A test bench needs copper cavity walls at 4 K for use from 10 to 300 GHz. Their surface resistance must come from a closed formula, within 2 % of the full integral over wavenumber. Choose the formula and the lowest safe residual resistance ratio (room-temperature resistivity over cold resistivity), given that handling may halve the ratio.

The simple candidate, $R_0\propto\omega^{2/3}$, ignores the electrons' mean free path $l$. The corrected one is

$$R=R_0\left[1+\frac{8}{3\pi}\left(\sqrt3-\omega\tau\right)\frac{\delta}{l}\right],$$

with $\omega$ the angular frequency, $\tau$ the collision time and $\delta\propto\omega^{-1/3}$ the field's depth scale.

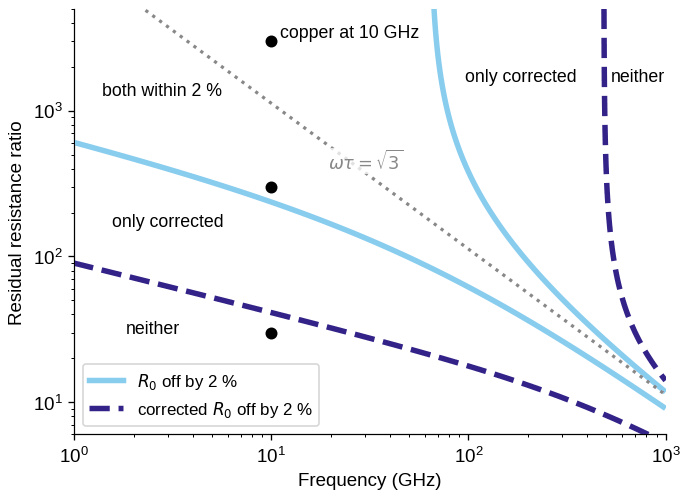

**Formula.** A wall is a horizontal line, since its ratio stays fixed while the frequency sweeps. For $R_0$, that line must stay between the two light blue branches. At 10 GHz this demands a ratio above the lower branch; follow that height to the right and you meet the upper branch long before 300 GHz. No purity serves the whole band, so take the corrected formula.

**Ratio.** Between the dashed branches, the 10 GHz end sets the minimum. The dashed line there lies just above 40, so the doubled value is just above 80: specify 90. Halved by handling, the wall keeps a ratio of 45, nearly a tenth above the line. At the top end, a ratio of 90 reaches the right-hand dashed branch only beyond 500 GHz, leaving a factor of more than 1.6 in frequency.

**What the settings do.** Raising the ratio lengthens $l$ and shrinks the collision term, $\sqrt3\,\delta/l$. The other term, $\omega\tau\,\delta/l=\omega\delta/v_F$ ($v_F$ is the Fermi velocity), contains no $\tau$. It compares an electron's transit time through $\delta$ with the field's period, and purification cannot reduce it; hence the nearly vertical right-hand edges. On the dotted line the two terms cancel, for your wall near 125 GHz before any handling loss.

The 2 % covers the formula alone, for a free-electron metal with a mirror-like surface. A diffusely scattering surface would raise $R_0$ by one eighth, so settle the surface type before spending effort on the last per cent.